# Why are the lines of my $^{12}\mathrm{C}_2$ Swan band staggered, rather than every second one missing?

I am modelling the Swan bands of $^{12}\mathrm{C}_2$ in a carbon-containing process plasma. My model assumes a $^3\Pi_g\to{}^3\Pi_u$ transition and two identical nuclei of spin $I=0$. The lines of a homonuclear molecule are supposed to alternate in intensity as $(I+1):I$, which I read as "every second line is missing for $I=0$". Yet my line list has a line for every rotational quantum number, displaced alternately up and down.

Where does the rule come from, can it be derived in two independent ways, and how does it produce a stagger?

---

## Answer

For $I=0$ the rule removes all levels of one exchange symmetry. In a $\Sigma$ state that is every second rotational level. In a $\Pi$ state it is one member of each $\Lambda$ doublet, and the surviving member switches from one rotational level to the next, which gives your stagger.

### Premises and conventions

Take a free molecule whose Hamiltonian contains no nuclear-spin terms and is invariant under inversion and under exchange of the nuclei. Its states are built from products $\psi\chi$, where $\chi$ describes the nuclear spins and $\psi(\mathbf R,\mathbf r_k)$ everything else. Here $\mathbf R=R\,\mathbf n$ joins the nuclei, and the electron positions $\mathbf r_k$ are measured from their midpoint in space-fixed axes. Electron spins are also quantised in space-fixed axes, so none of the following operations acts on them.

| Operation | Action | Eigenvalue | Labels for $+1$, $-1$ |
|---|---|---|---|
| exchange of nuclear positions $P$ | $\mathbf R\to-\mathbf R$ | $\xi$ | s, a |
| total inversion $E^*$ | $\mathbf R\to-\mathbf R$, $\mathbf r_k\to-\mathbf r_k$ | $p$ | $+$, $-$ |
| electronic inversion $\hat\imath$ | $\mathbf r_k\to-\mathbf r_k$ | $\eta$ | g, u |

Let $X$ exchange the two nuclear spins. By the spin-statistics theorem, an allowed state obeys

$$PX\,\psi\chi=(-1)^{2I}\,\psi\chi, \tag{1}$$

with integer $I$ for bosons and half-integer $I$ for fermions. The weight $w$ of a level is the number of independent $\chi$ that satisfy (1).

Write $N$ for the angular momentum without spins, $M$ for its space-fixed projection and $\Lambda$ for its projection on $\mathbf n$. Set $\kappa=-1$ for $\Sigma^-$ states and $\kappa=+1$ for all others.

### Route 1: an operator identity and a count of pairs

**Exchange symmetry.** Applying $\hat\imath$ and then $E^*$ reverses the electron coordinates twice and $\mathbf R$ once:

$$E^*\hat\imath\,\psi(\mathbf R,\mathbf r_k)=\psi(-\mathbf R,\mathbf r_k)=P\,\psi(\mathbf R,\mathbf r_k).$$

The three operations commute with one another and square to one. The Hamiltonian commutes with $P$ and $E^*$, hence also with $\hat\imath$, so its levels can be labelled by all three eigenvalues, and

$$\xi=p\,\eta. \tag{2}$$

A level is s if it is $+$ in a g state or $-$ in a u state, and it is a otherwise.

**Parity along the rotational ladder.** The vibrational factor depends on the length $R$ and is unchanged by inversion. The electronic factor of a $\Sigma$ state is unchanged when electrons and axis rotate together, and it gains a factor $\kappa$ on reflection in a plane containing the axis. Inversion is such a reflection followed by a half turn about the normal to that plane, so it too gives $\kappa$. The rotational factor $Y_{NM}(\mathbf n)$ gives $(-1)^N$, so $p=\kappa(-1)^N$.

The two real electronic functions of a $\Pi$ state transform like the components of a polar vector $\mathbf e$ perpendicular to the axis. Contracting $\mathbf e$ with the two tangent vector fields made from $Y_{NM}$ gives two functions for each $N\ge1$:

$$\mathbf e\cdot\nabla_{\mathbf n}Y_{NM},\qquad \mathbf e\cdot(\mathbf n\times\nabla_{\mathbf n}Y_{NM}).$$

Inversion reverses each of $\mathbf e$, $\mathbf n$ and $\nabla_{\mathbf n}$. The parities are therefore $p=\tau(-1)^N$, with $\tau=+1$ for the first function and $\tau=-1$ for the second. By (2), s and a alternate along each of these ladders.

**Spin states.** There are $(2I+1)^2$ products $|m_1,m_2\rangle$. The $2I+1$ products with $m_1=m_2$ are symmetric under $X$. The rest form $I(2I+1)$ unordered pairs, and each pair gives one symmetric and one antisymmetric combination $|m_1,m_2\rangle\pm|m_2,m_1\rangle$. Hence

$$n_{\rm sym}=(I+1)(2I+1),\qquad n_{\rm anti}=I(2I+1).$$

**Matching.** Condition (1) requires $X\chi=(-1)^{2I}\xi\,\chi$. For bosons the s levels take the symmetric spin states and the a levels the antisymmetric ones; for fermions the assignment is reversed. All cases are contained in

$$\boxed{\,w=\tfrac12(2I+1)\left[2I+1+(-1)^{2I}\,p\,\eta\right]\,} \tag{3}$$

The two weights stand in the ratio $(I+1):I$, and the strong set is s for bosons and a for fermions.

### Route 2: a half turn of the molecular frame and addition of angular momenta

**Basis functions.** Let $|\Lambda\rangle$ be the electronic function for an axis along $z$, with signed $\Lambda$. Fix its phase through the reflection of the electron positions in the $xz$ plane:

$$\sigma_{xz}|\Lambda\rangle=\kappa(-1)^\Lambda|-\Lambda\rangle.$$

Let $Q$ be an active rotation that carries $z$ into $\mathbf n$, let $U(Q)$ be its action on the electron positions, and define $D^N_{M\Lambda}(Q)=\langle NM|Q|N\Lambda\rangle$. Apart from normalisation and the vibrational and electron-spin factors, the Hund's case (b) basis is

$$\psi_\Lambda=D^{N}_{M\Lambda}(Q)^*\;U(Q)|\Lambda\rangle .$$

An extra rotation about the molecular axis gives opposite phases in the two factors, so $\psi_\Lambda$ does not depend on which $Q$ is chosen for a given $\mathbf n$.

**The half turn.** Reversing $\mathbf n$ replaces $Q$ by $QC$, where $C$ is a rotation by $\pi$ about $y$. The Wigner matrix of this rotation is $d^N_{\Lambda'\Lambda}(\pi)=(-1)^{N-\Lambda}\delta_{\Lambda',-\Lambda}$, so

$$D^N_{M\Lambda}(QC)=(-1)^{N-\Lambda}D^N_{M,-\Lambda}(Q).$$

On the electrons the half turn sends $(x,y,z)$ to $(-x,y,-z)$, which means $U(C)=\hat\imath\,\sigma_{xz}$. Under $P$ the electronic function therefore receives $\hat\imath\,\sigma_{xz}$. Under $E^*$ the electrons are inverted as well, and it receives $\sigma_{xz}$. The factors $(-1)^\Lambda$ cancel in both cases:

$$P\psi_\Lambda=\eta\kappa(-1)^N\psi_{-\Lambda},\qquad E^*\psi_\Lambda=\kappa(-1)^N\psi_{-\Lambda}. \tag{4}$$

For $\Lambda=0$ these are already eigenvalue equations. For $\Lambda\ne0$ the eigenfunctions are $(\psi_\Lambda+\tau\psi_{-\Lambda})/\sqrt2$ with $\tau=\pm1$. Taking $\tau=1$ for $\Sigma$ states,

$$p=\tau\kappa(-1)^N,\qquad \xi=\eta\,\tau\kappa(-1)^N. \tag{5}$$

Both signs alternate with $N$, and they agree in g states and are opposite in u states. Coupling the electron spin to $N$ combines functions that differ in $M$ and in spin projection, so all fine-structure components of a given $N$ and $\tau$ share these signs.

**Total nuclear spin.** The two spins add to $K=0,1,\dots,2I$, each value occurring once. Since $X$ commutes with the total spin, it is $+1$ or $-1$ on each multiplet. To find the sign, write the top state as

$$|K,K\rangle=\sum_{m=K-I}^{I}c_m\,|m,K-m\rangle .$$

The raising operator annihilates this state, so for $K-I\le m\le I-1$

$$c_m\,b_m+c_{m+1}\,b_{K-m-1}=0,\qquad b_m=\sqrt{(I-m)(I+m+1)}.$$

All the $b$ that occur here are positive, so the $2I-K+1$ coefficients alternate in sign. The operator $X$ reverses their order, and comparing the first with the last gives $X=(-1)^{2I-K}$. Condition (1) becomes

$$\xi=(-1)^K. \tag{6}$$

For bosons and fermions alike, s levels carry even $K$ and a levels carry odd $K$.

**Summing the multiplets.** With $f(K)=\tfrac12(K+1)(K+2)$, the multiplicity is $n_K=2\cdot K+1=f(K)-f(K-2)$. A sum in steps of two telescopes, and $f(-1)=f(-2)=0$, so

$$\sum_{K=2I,\,2I-2,\dots}n_K=f(2I)=(I+1)(2I+1),$$

$$\sum_{K=2I-1,\,2I-3,\dots}n_K=f(2I-1)=I(2I+1).$$

The larger set contains $K=2I$. This value is even for bosons and odd for fermions, so by (6) the strong levels are s for bosons and a for fermions. Together with (5), this reproduces (3).

### From weights to lines

With the origin midway between equal nuclear charges, the electric dipole operator is proportional to $\sum_k\mathbf r_k$. It is odd under $E^*$ and $\hat\imath$, even under $P$, and does not act on $\chi$. The selection rules are thus $+\leftrightarrow-$, g $\leftrightarrow$ u, s $\leftrightarrow$ s and a $\leftrightarrow$ a, and each line consists of $w$ coincident components of equal strength.

Assume optically thin emission, with the allowed upper states populated according to one Boltzmann distribution at temperature $T$ for s and a together. The power in a line of frequency $\nu$ is then

$$\mathcal P\propto w\,g'\,A\,h\nu\,e^{-E'/k_BT},$$

where $g'$ and $E'$ are the degeneracy (without nuclear spin) and energy of the upper level, and $A$ is the Einstein coefficient for one nuclear-spin state. After the factors following $w$ are divided out, strong and weak lines stand as $(I+1):I$.

In $\Sigma_g^+$ and $\Sigma_u^-$ states, (5) makes the even $N$ levels s. The weights for even and odd $N$ are 6 and 3 for $I=1$, 1 and 3 for $I=\tfrac12$, and 1 and 0 for $I=0$. In $\Sigma_u^+$ and $\Sigma_g^-$ states even and odd change places. In each of these four cases $I=0$ removes every second rotational level.

### Your $^3\Pi_g\to{}^3\Pi_u$ band

In a $\Pi$ state each $N$ has one s and one a level. For $I=0$ the s level survives, and (5) selects

$$\tau'=(-1)^{N'}\ \text{in the upper g state},\qquad \tau''=-(-1)^{N''}\ \text{in the lower u state}.$$

Take a case (b) model with the spin splittings set to zero. In the basis $\psi_{+1},\psi_{-1}$, assume a Hamiltonian, in wavenumber units, with diagonal elements $BN(N+1)$ and off-diagonal elements $\tfrac12qN(N+1)$. Its eigenvalues are $(B+\tfrac12\tau q)N(N+1)$.

In the R branch, $N''=N$ and $N'=N+1$, so the change of parity requires $\tau'=\tau''$. The surviving levels meet this condition, since both have $\tau=-(-1)^N$. Every $N\ge1$ therefore has a line, at

$$\tilde\nu(N)=\tilde\nu_0+B'(N+1)(N+2)-B''N(N+1)-\tfrac12(-1)^N\Delta(N), \tag{7}$$

where $\tilde\nu_0$ is the band origin and

$$\Delta(N)=q'(N+1)(N+2)-q''N(N+1)$$

is the splitting that the full doublet would have. The last term of (7) is the stagger. The gap between neighbouring lines is

$$\tilde\nu(N+1)-\tilde\nu(N)=2B'(N+2)-2B''(N+1)+\tfrac12(-1)^N\left[\Delta(N)+\Delta(N+1)\right].$$

Assume the round model parameters $B'$ = 1.8, $B''$ = 1.6, $q'$ = 0.002 and $q''$ = 0.001, all in cm⁻¹. The model then gives the following lines, with stagger, position and gap in cm⁻¹.

| $N$ | surviving $\tau$ | stagger | $\tilde\nu-\tilde\nu_0$ | gap to next line |
|---|---|---|---|---|
| 20 | $-1$ | -0.252 | 159.35 | 12.53 |
| 21 | $+1$ | 0.275 | 171.88 | 11.83 |
| 22 | $-1$ | -0.299 | 183.70 | 13.42 |
| 23 | $+1$ | 0.324 | 197.12 | 12.53 |

The gaps are alternately longer and shorter, while every line has the same weight $w=1$. If the same model is given $I=\tfrac12$, both members of each doublet are present, with weights 3 and 1. The member that survives for $I=0$ is s and becomes the weak one.

Compared with the full $\Lambda$ doublet, whose members lie on the curves $\pm\tfrac12\Delta(N)$ in the figure, the R branch for $I=0$ keeps just one line at each $N$ (points). The survivor lies on the upper curve for odd $N$ and on the lower curve for even $N$, so no $N$ is missing and the lines zigzag about the doublet centre. With $q'$ = 0.002 cm⁻¹ and $q''$ = 0.001 cm⁻¹ held fixed, this stagger grows quadratically with $N$.

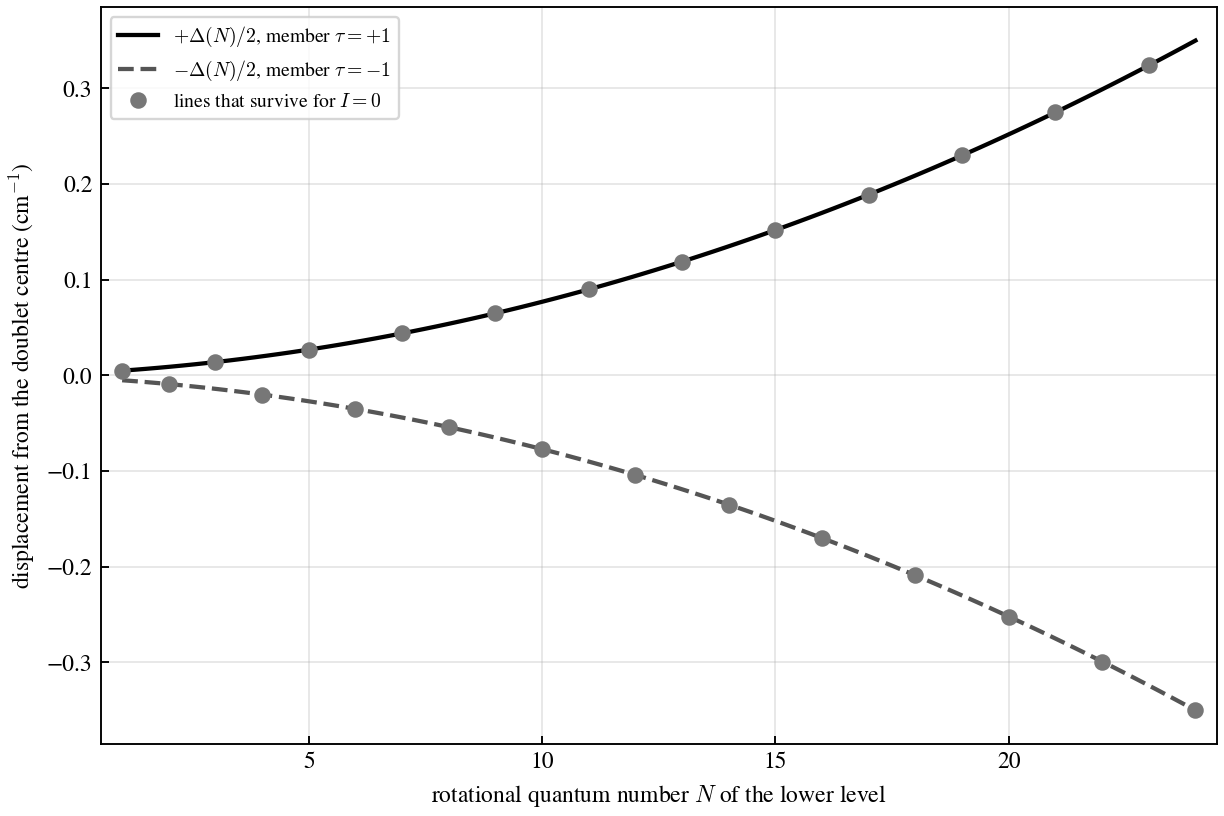

### What each route assumes

**Both routes** use condition (1) and a field-free Hamiltonian without nuclear-spin terms that is invariant under $P$ and $E^*$. The absence of those terms makes the $w$ spin states of a level degenerate.

**Route 1** obtains (2) and (3) from the action of three operations on the coordinates and from a count of product states. These steps need neither a separation of electronic from nuclear motion nor a coupling case. Assigning the parity to a particular $N$ adds the premise that the level is a $\Sigma$ or $\Pi$ level with good $N$.

**Route 2** starts from products of electronic, vibrational and rotational functions with good $N$ and $|\Lambda|$, and uses the stated phase conventions, the Wigner matrices and the addition theorem for angular momenta. It covers any $\Lambda$ and identifies, through (6), the total nuclear spins belonging to each level. A coupling that commutes with $P$ and $E^*$ mixes functions of equal $\xi$ and $p$, so the weights carry over to the mixed levels.

**The intensity ratio** further assumes electric dipole transitions, optically thin emission and a common Boltzmann distribution for s and a levels. The last is a separate premise, because the dipole operator does not connect s with a. The stagger requires $\Delta(N)\ne0$, and its tabulated size rests on the assumed $q'$ and $q''$.